HOT AND SHORT, OR COOL AND LONG: NOTES ON ANNEALING AN UPPER TIER

Conventions. T is the absolute temperature and k the Boltzmann constant. The subscript w marks the wanted process in the upper tier, u the unwanted damage in the lower tier. Both rate constants follow the Arrhenius law with positive, temperature-independent constants:

r_w = A_w exp(−E_w/kT),  r_u = A_u exp(−E_u/kT).

Both tiers share the same T, except in Problem 5.

1. Beside the words "fixed completion"

Problem. The wanted extent x grows from 0 to a target x* by dx/dt = r_w(T) f(x). Here f is positive below x*, the integral of 1/f from 0 to x* is finite, and neither f nor x* depends on T. What stays fixed when the anneal temperature changes, and how long does an anneal at constant T take?

Solution. Separate the variables:

∫₀^x* dx/f(x) = ∫ r_w dt ≡ W.

The left side contains no temperature. Every anneal that ends at x* therefore has the same W, whatever its temperature history. Call W the wanted dose; it is a pure number if x is one. At constant T the integral is r_w t, so

t = W/r_w = (W/A_w) exp(E_w/kT).

The order of the reaction enters through W and leaves the exponent alone. Since E_w > 0, a hotter anneal is a shorter one.

2. Beside the sign in the exponent

Problem. Define the damage dose U = ∫ r_u dt. Find U at fixed W for an anneal at constant T, and decide when heating lowers it.

Solution. Multiply the damage rate constant by the time from Problem 1:

U = r_u t = W (A_u/A_w) exp[(E_w − E_u)/kT].

E_w enters with a plus sign because it comes from the time, which shrinks on heating. E_u enters with a minus sign because it comes from the rate, which grows. The logarithmic slope is

d ln U/dT = −(E_w − E_u)/(kT²).

It is negative exactly when E_w > E_u: hot and short is then better, in the sense of a smaller U. For E_w < E_u, cool and long is better. For E_w = E_u the temperature makes no difference. The prefactors set the level of the damage and have no say in the direction.

3. Beside the word "damage"

Problem. The damage y itself starts at 0 and obeys dy/dt = r_u(T) g(y), with g positive and independent of T, and with 1/g integrable from 0. Does y follow the exponential of Problem 2? Does the rule survive if it does not? Treat first-order damage, g = 1 − y, and parabolic growth, g = 1/(2y), with y in scaled units.

Solution. Separation gives ∫₀^y dy′/g(y′) = U. The left side increases with y, so a smaller U means a smaller y, and the rule survives. The exponential form belongs to U and passes to y according to g:

first order:  y = 1 − exp(−U)
parabolic:  y = √U ∝ exp[(E_w − E_u)/(2kT)]

The parabolic case holds a trap. At fixed time, y varies as exp(−E_u/2kT), so an Arrhenius plot of y yields E_u/2. Comparing that value with E_w gives the wrong verdict whenever E_u/2 < E_w < E_u. The energy to compare is that of the rate constant r_u.

4. Beside the ramps

Problem. Let E_w > E_u, and let T(t) vary but never exceed a peak T_p. (a) Which history gives the least damage dose at fixed W? (b) Find U for the spike 1/T = 1/T_p + b|t|, with b > 0 and t running from −∞ to +∞.

Solution. (a) Write ρ(T) = r_u/r_w = (A_u/A_w) exp[(E_w − E_u)/kT], which falls as T rises. Then

U = ∫ ρ(T) r_w dt ≥ ρ(T_p) ∫ r_w dt = ρ(T_p) W.

A hold at T_p with instantaneous ramps reaches the bound. Time spent below the peak buys wanted dose at a worse price.

(b) On the spike each rate constant is its peak value times exp(−E b|t|/k), with its own E. Integration over both flanks gives

W = r_w(T_p) · 2k/(E_w b),  U = r_u(T_p) · 2k/(E_u b).

Dividing,

U = (E_w/E_u) ρ(T_p) W.

The spike costs a factor E_w/E_u over the ideal hold at the same peak. This factor contains neither T_p nor b, so among such spikes the hotter one still wins. A comparison between a spike and a hold must include it.

The required steepness follows from W. With t_p = W/r_w(T_p), the hold time at the peak temperature, b = 2k/(E_w t_p). The ramp rate next to the peak is bT_p² = 2kT_p²/(E_w t_p).

5. Beside "both tiers at the same T"

Problem. The lower tier now stays cooler than the upper one by a constant δ, with 0 < δ < T, where T is the upper-tier temperature. Does this relax the condition for hot and short?

Solution. For a hold,

U = W (A_u/A_w) exp[E_w/kT − E_u/k(T − δ)],
d ln U/dT = −E_w/(kT²) + E_u/[k(T − δ)²].

Heating lowers U exactly when

E_w > E_u [T/(T − δ)]².

The condition is stricter than before. The offset does reduce the damage at every T, but a cooler Arrhenius process responds more strongly to each added kelvin. The threshold falls towards E_u as T rises at fixed δ.

6. Beside the stacked transistor: activation above, silicide below

Problem. In a model stack, dopant activation in the upper tier has an assumed E_w = 3.5 eV, and silicide degradation in the lower tier an assumed E_u = 2.5 eV. A hold at 1000 K is assumed to reach the activation target in 100 s and to degrade a fraction 0.3 of the silicide area, by first-order kinetics.

(a) Compare a hold at 1200 K with the same activation.
(b) Replace it by the spike of Problem 4 with the same peak.
(c) Which hold temperature keeps the degraded fraction down to 0.1?
(d) Does the direction survive if the lower tier is cooler by an assumed 100 K?

Solution. Here E_w > E_u, so the rule points to hot and short.

(a) Between the two temperatures the activation rate constant rises by a factor 871, and the hold time falls by the same factor, to 0.115 s. The silicide rate constant rises by a factor 126. The damage dose is therefore multiplied by

exp[−(E_w − E_u)(1/T₁ − 1/T₂)/k] = 0.145.

From Problem 3 the reference dose is U₁ = −ln(1 − y₁) = 0.357. The hotter hold has U₂ = 0.0516 and degrades a fraction 0.0503. With the two energies exchanged, the dose would instead be multiplied by 6.92, and the cooler hold would win.

(b) The spike multiplies U₂ by E_w/E_u = 1.40. The dose becomes 0.0722 and the degraded fraction 0.0696, still below the reference. The ramp rate next to the peak is 617 K/s. To do less damage than the reference hold at all, a spike must satisfy

(E_w − E_u)(1/T₁ − 1/T_p)/k > ln(E_w/E_u),

which means a peak above 1030 K. A spike that peaks between 1000 K and this value is hotter than the reference hold and yet does more damage, because its flanks spend time at lower temperature.

(c) The permitted dose is U_m = −ln(1 − y_m) = 0.105, with y_m = 0.1. Solving the exponential for the temperature gives

1/T_m = 1/T₁ + [k/(E_w − E_u)] ln(U_m/U₁),

so T_m = 1117 K. The hold there lasts 1.40 s. Every hotter hold with the same activation also meets the limit.

The plot below shows the degraded fraction against the temperature of a hold or the peak temperature of a spike, at the same activation and with both tiers at the same T, for E_w = 3.5 eV and E_u = 2.5 eV. Both curves fall with temperature, and the spike always lies above the hold. The spike drops below the reference fraction y₁ = 0.3 only beyond 1030 K, while the hold reaches the permitted fraction y_m = 0.1 at 1117 K.

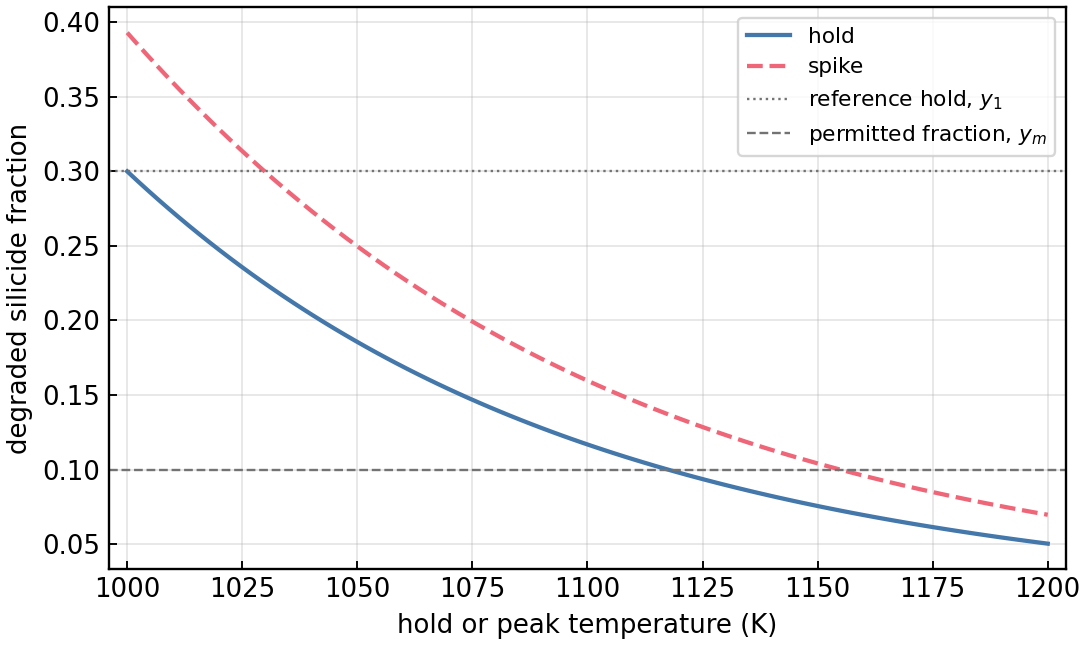

(d) The threshold of Problem 5 is highest at the cooler end of the interval, where it equals 3.09 eV. The activation energy of 3.5 eV exceeds it, so heating lowers the damage dose all the way from 1000 K to 1200 K.

For this model stack the choice is hot and short. It rests on the two energies, a shared temperature or a constant offset that passes the test in (d), and an activation target that does not move with T.